# Reading a decay rate from boxed-in levels

An atom in a static electric field can lose an electron by tunnelling. Its state then has an energy width $\Gamma$, equal to $\hbar$ times the decay rate. Put a hard wall far outside the atom, however, and every computed level is sharp. Moving the wall changes the phase $\varphi$ of the electron wave there and shifts the level. The figure uses an ideal model, a single isolated resonance at energy $E_r$ with one escape channel, and 64 walls equally spaced in phase.

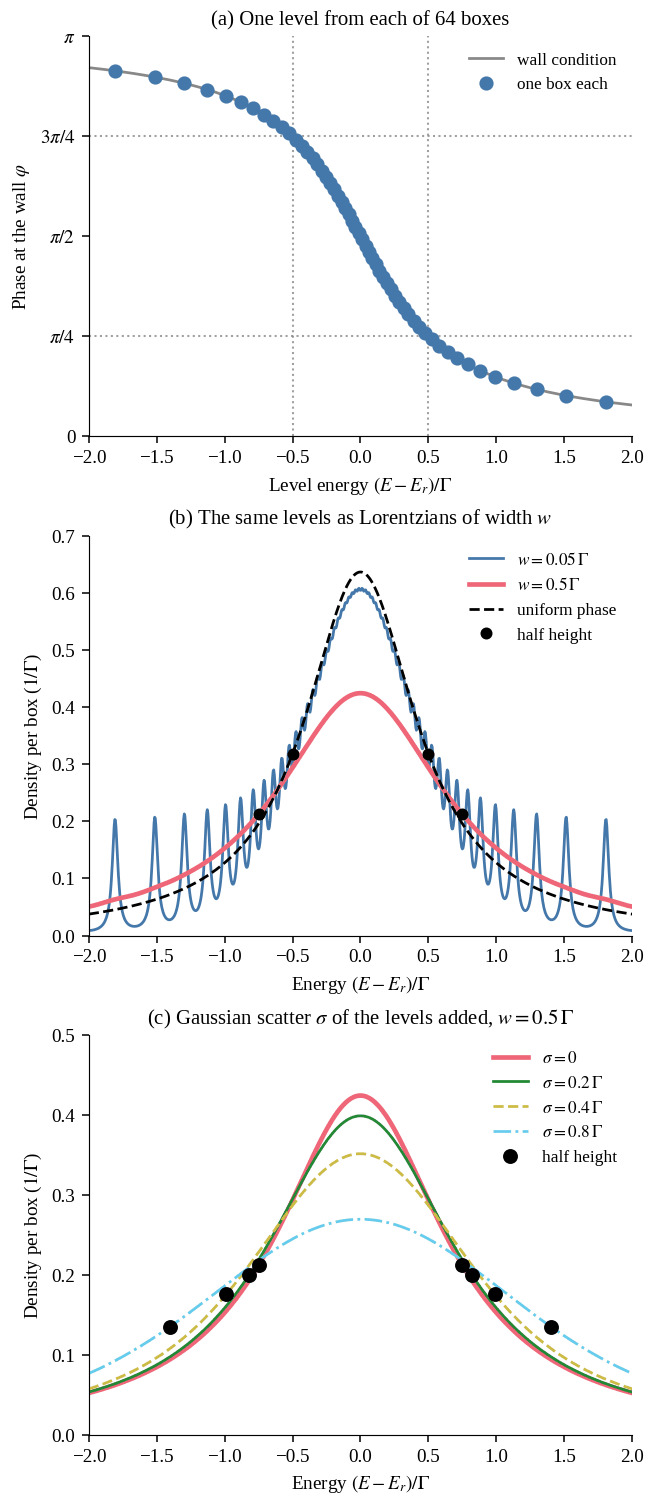

**Mateo:** I think the peak in (b) gets its width from the smoothing. Each level is sharp, and you've replaced it by a Lorentzian of full width $w$.

**Ngozi:** I think the width is already in the levels. Start with (a), where nothing has been smoothed. What share of the phase range lies between the horizontal dotted lines?

**Mateo:** Half. So half of the boxes put their level between the vertical dotted lines.

**Ngozi:** And those lines are exactly $\Gamma$ apart. No single box knows the width; the set of boxes does.

**Mateo:** Then why smooth at all?

**Ngozi:** Look at the wings of the blue curve. The levels are sparse there, and a narrow Lorentzian leaves each one standing alone. The salmon curve bridges the gaps.

**Mateo:** But it is lower and broader than the dashed curve, which is the ideal density. That is my point: you've changed the answer.

**Ngozi:** By a known amount. Measure between the two black dots on the salmon curve, then take away $w = 0.5\,\Gamma$.

**Mateo:** That leaves $\Gamma$, the distance between the dots on the dashed curve. All right, the smoothing only adds to a width that was there before.

**Ngozi:** Lorentzian widths simply add, so we can subtract ours afterwards.

**Mateo:** And in (c) we subtract the numerical error in the same way?

**Ngozi:** There the levels also scatter at random from box to box, with a Gaussian spread $\sigma$. Follow the right-hand dots outward from salmon to green, then from salmon to yellow.

**Mateo:** The scatter doubles, but the shift more than triples.

**Ngozi:** So a little scatter does almost no harm, and then the damage grows quickly. Try your subtraction on the yellow curve.

**Mateo:** Its dots are about $2\,\Gamma$ apart. Minus $0.5\,\Gamma$, that gives $1.5\,\Gamma$: a decay rate half as large again as the true one. Would more boxes help?

**Ngozi:** They would fill the gaps in the blue curve. But the curves in (c) are already the limit of endlessly many boxes, and they are still too broad. What helps is a smaller $\sigma$, from more accurate levels.

**Mateo:** So before I trust a width, I should ask how much my levels scatter compared with it.